\section*{Peak splitting in the defect-pool model}

\subsection*{Premises and result}

A dangling bond holds $n=0$, $1$ or $2$ electrons, in the charge states $D^+$, $D^0$ and $D^-$, with degeneracies $g_n=1,2,1$. Energies are measured upward from the valence-band edge. The \emph{one-electron level} $E$ is the energy needed to add the first electron, so it is the $D^0/D^+$ level. The second electron enters at the $D^-/D^0$ level $E+U$, with a constant correlation energy $U>0$. The energies of the three states are therefore
\begin{equation}\label{eq:energies}
\varepsilon_0=0,\qquad \varepsilon_1=E,\qquad \varepsilon_2=2E+U .
\end{equation}
In equilibrium at temperature $T$ and Fermi level $E_F$, the states have weights $w_n$ and probabilities $f_n$,
\begin{equation}\label{eq:weights}
w_n=g_n\exp\!\left(\frac{nE_F-\varepsilon_n}{kT}\right),\qquad Z=\sum_n w_n,\qquad f_n=\frac{w_n}{Z},
\end{equation}
and the mean occupation is $\bar n(E)=f_1+2f_2$.

A defect is created neutral and then exchanges electrons with the reservoir at $E_F$, so its chemical potential is $\mu=E_F-kT\ln Z$. The pool of available one-electron levels is a Gaussian with centre $E_p$ and standard deviation $s$, extended over all real $E$. The model takes the density of defects per unit energy to be
\begin{equation}\label{eq:pool}
N(E)=A\exp\!\left[-\frac{(E-E_p)^2}{2s^2}-\frac{\mu(E)}{E^*}\right],
\end{equation}
where $A$ and $E^*$ are positive and independent of $E$ and $E_F$. Write $\delta=s^2/E^*$ and $\theta=kT/E^*$, and let $\langle\cdots\rangle$ denote an average over $E$ with weight $N$.

\textbf{Result.} Where one charge state prevails ($f_n\to1$), $N$ follows a Gaussian $G_n$ of standard deviation $s$. For defects formed as $D^+$, $D^0$ and $D^-$ these Gaussians peak at the one-electron levels
\begin{equation}\label{eq:centres}
E_0=E_p,\qquad E_1=E_p-\frac{s^2}{E^*},\qquad E_2=E_p-\frac{2s^2}{E^*},
\end{equation}
and the corresponding $D^-/D^0$ levels lie at $E_n+U$. Every maximum of the full density $N$ satisfies
\begin{equation}\label{eq:max}
E=E_p-\bar n(E)\,\delta ,
\end{equation}
so a centre $E_n$ is a peak of $N$ in the limit that its own charge state prevails there. The mean level $\langle E\rangle$ falls as $E_F$ rises: n-type conditions create deeper states, meaning states farther below the conduction band, than p-type conditions.

\subsection*{A channel under negative gate bias}

Take a model of an amorphous-silicon transistor channel with the assumed parameters $E_p=1.25$~eV, $s=0.18$~eV, $E^*=0.10$~eV and $U=0.20$~eV. All numbers below belong to this model. The channel is treated as uniform, and the gate charge is balanced by the charge on the defects. It equilibrates at $T=500$~K under a negative gate bias that holds the Fermi level at $E_F=0.90$~eV.

Then $\delta=0.324$~eV, and the three centres lie at 1.25, 0.926 and 0.602~eV. We seek the maximum of the defect density and the $D^-/D^0$ level of the defects at that maximum.

\subsection*{A wrong attempt}

\textbf{The following argument is wrong, and so is its answer.} It takes the pool level $E$ for the level at which $D^0$ turns into $D^-$, and puts the $D^0/D^+$ level lower by $U$. With tildes marking the quantities of the attempt,
\begin{equation}\label{eq:wrong}
\tilde\varepsilon_0=0,\qquad \tilde\varepsilon_1=E-U,\qquad \tilde\varepsilon_2=2E-U \qquad\text{(wrong)}.
\end{equation}
Keeping one term of $Z$ at a time gives the chemical potentials $E_F$, $E-U-kT\ln2$ and $2E-U-E_F$. Each has the form $nE$ plus a constant, and the square in Eq.~\eqref{eq:pool} is completed by the identity
\begin{equation}\label{eq:square}
-\frac{(E-E_p)^2}{2s^2}-\frac{nE}{E^*}
=-\frac{(E-E_p+n\delta)^2}{2s^2}-\frac{nE_p}{E^*}+\frac{n^2\delta}{2E^*}.
\end{equation}
Three Gaussians result, centred at $E_p-n\delta$. The heights of the $D^0$ and $D^-$ Gaussians relative to the $D^+$ Gaussian come out as
\begin{equation}\label{eq:wrongratios}
\tilde R_1=2^\theta\exp\frac{E_F-E_p+\delta/2+U}{E^*},\qquad
\tilde R_2=\exp\frac{2(E_F-E_p+\delta)+U}{E^*}\qquad\text{(wrong)},
\end{equation}
or 1.52 and 4.39. The $D^-$ Gaussian is the tallest, and the density built from the full sum $\tilde Z$ has its maximum at $E=0.603$~eV. The wrong answer is that the negative bias creates chiefly defects of the $D^-$ family, with their $D^-/D^0$ level at 0.603~eV.

\subsection*{The symptom}

The centres give no warning, because they depend on the slopes of the chemical potentials with respect to $E$, and Eq.~\eqref{eq:wrong} has the right slopes. The charge does give a warning. In units of the elementary charge, the mean charge per defect is
\begin{equation}\label{eq:charge}
q=1-\langle\bar n\rangle .
\end{equation}
Integration with the weights of the attempt gives $\tilde q=-0.58$. A negative gate needs a positive channel charge to balance it, so the sign is wrong.

A second check needs no numbers. The attempt gives
\begin{equation}
\frac{\tilde f_1}{\tilde f_0}=2\exp\frac{E_F-E+U}{kT}.
\end{equation}
The balance between an empty and a singly occupied defect of given one-electron level here depends on $U$, although neither state contains two electrons that could repel each other.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:wrong}, which confuses the one-electron level with the $D^-/D^0$ level. The pool is a distribution of $\varepsilon_1-\varepsilon_0=E$, whereas the $D^-/D^0$ level is $\varepsilon_2-\varepsilon_1=E+U$. Defects may be labelled by the latter, but the pool is then centred at $E_p+U$. The attempt changed the label and kept the centre, which lowers both levels of every defect by $U$.

\subsection*{Mended derivation}

With the energies of Eq.~\eqref{eq:energies}, the single-state chemical potentials $\mu_n=E_F-kT\ln w_n$ are
\begin{equation}
\mu_0=E_F,\qquad \mu_1=E-kT\ln2,\qquad \mu_2=2E+U-E_F .
\end{equation}
Define $G_n$ by Eq.~\eqref{eq:pool} with $\mu_n$ in place of $\mu$. Since $\mu=\mu_n+kT\ln f_n$,
\begin{equation}
N(E)=G_n(E)\,f_n(E)^{-\theta}
\end{equation}
for each $n$, and $N/G_n\to1$ where $f_n\to1$. By Eq.~\eqref{eq:square}, $G_n$ is a Gaussian of standard deviation $s$ centred at $E_p-n\delta$, which proves Eq.~\eqref{eq:centres}. The constant terms give the relative heights $R_n=G_n(E_n)/G_0(E_0)$:
\begin{equation}\label{eq:ratios}
R_1=2^\theta\exp\frac{E_F-E_p+\delta/2}{E^*},\qquad
R_2=\exp\frac{2(E_F-E_p+\delta)-U}{E^*}.
\end{equation}

For the full density, Eq.~\eqref{eq:weights} gives $\partial\mu/\partial E=\bar n$ and $\partial\mu/\partial E_F=1-\bar n$. Hence
\begin{equation}\label{eq:slopes}
\frac{\partial\ln N}{\partial E}=-\frac{E-E_p}{s^2}-\frac{\bar n}{E^*},\qquad
\frac{\partial\ln N}{\partial E_F}=\frac{\bar n-1}{E^*}.
\end{equation}
Setting the first derivative to zero proves Eq.~\eqref{eq:max}. Its average vanishes, because $N\to0$ as $E\to\pm\infty$, and so
\begin{equation}
\langle E\rangle=E_p-\delta\,\langle\bar n\rangle=E_p-(1-q)\,\delta .
\end{equation}
The second derivative in Eq.~\eqref{eq:slopes}, that with respect to $E_F$, yields
\begin{equation}
\frac{d\langle E\rangle}{dE_F}=\frac{\langle E\,\bar n\rangle-\langle E\rangle\langle\bar n\rangle}{E^*}.
\end{equation}
Now $\partial\bar n/\partial E=-\sum_n f_n(n-\bar n)^2/kT<0$, and the covariance of $E$ with a strictly decreasing function of $E$ is negative. Thus $\langle E\rangle$ falls as $E_F$ rises, which completes the proof.

In the biased channel $R_1$ and $R_2$ are both below one, so the $D^+$ Gaussian is the tallest. The maximum of $N$ lies at $E=1.250$~eV, and the defects there have their $D^-/D^0$ level at $1.450$~eV. The mean charge $q=0.80$ is positive, as the negative gate requires, and the mean level is $\langle E\rangle=1.186$~eV.

\subsection*{Size of the error}

Equations~\eqref{eq:energies} and \eqref{eq:wrong} differ by $\tilde\varepsilon_n=\varepsilon_n-nU$. It follows that
\begin{equation}
\tilde N(E;E_F)=e^{U/E^*}N(E;E_F+U),\qquad \tilde R_n=R_n\,e^{nU/E^*}.
\end{equation}
The attempt thus produces the shape of distribution that belongs to a Fermi level higher by $U$. It overstates $R_1$ by a factor of 7.39 and $R_2$ by a factor of 54.6. Integrated over $E$, it overstates the number of defects by a factor of 5.13.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended \\
\hline
Relative height of the $D^0$ Gaussian & 1.52 & 0.206 \\
Relative height of the $D^-$ Gaussian & 4.39 & 0.0805 \\
Mean charge per defect & $-0.58$ & $0.80$ \\
Pool energy $E$ at the maximum (eV) & 0.603 & 1.250 \\
$D^-/D^0$ level at the maximum (eV) & 0.603 & 1.450 \\
\hline
\end{tabular}
\end{center}

The $D^-/D^0$ level is placed too low by 0.847~eV. Of this, $U=0.20$~eV comes directly from misreading the level. The remaining 0.647~eV, close to $2\delta$, arises because the wrong Gaussian has become the tallest.

The maximum jumps from $E_0$ in the mended density $N$ to about $E_2$ in the density $\tilde N$ of the attempt, both plotted against $E$ relative to the height of the $D^+$ Gaussian, at $E_F=0.90$~eV and $T=500$~K. The curves merge at high $E$, where the defects are empty in both treatments. At low $E$, where the defects hold two electrons, the attempt lies too high by the factor $e^{2U/E^*}=54.6$.

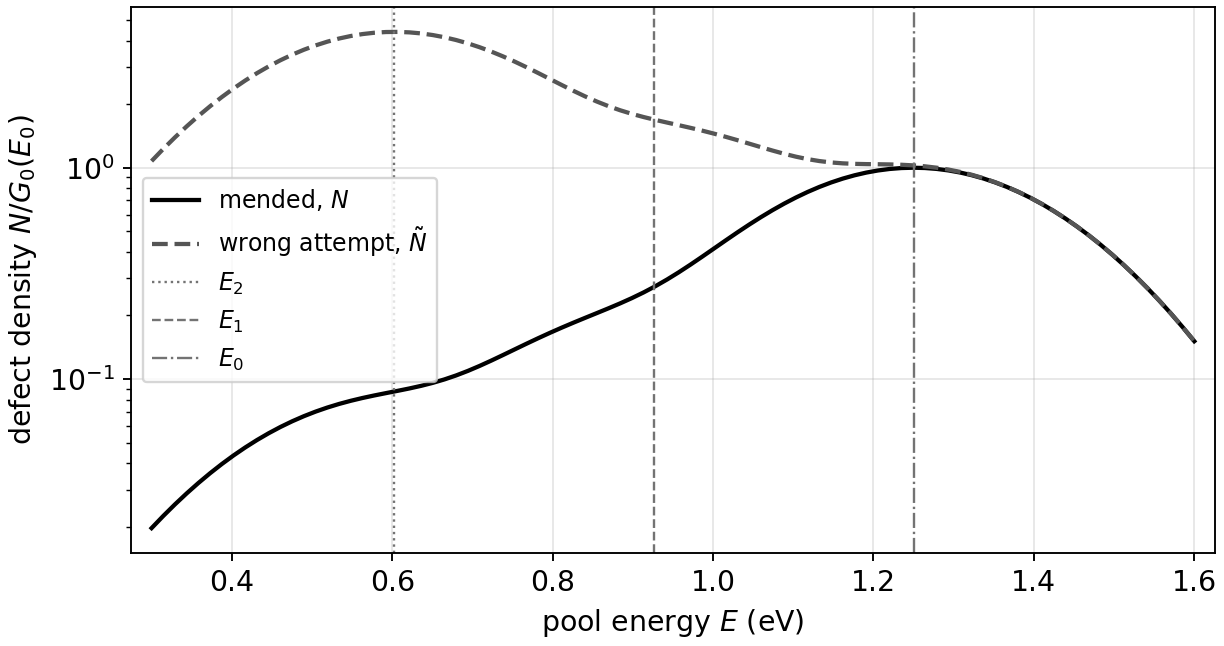

By Eq.~\eqref{eq:max}, every maximum lies between $E_p-2\delta$ and $E_p$. As a stronger negative bias lowers $E_F$, the occupation tends to zero throughout this interval in both treatments. Both maxima then tend to $E_p$, and the error in the $D^-/D^0$ level tends to $U$.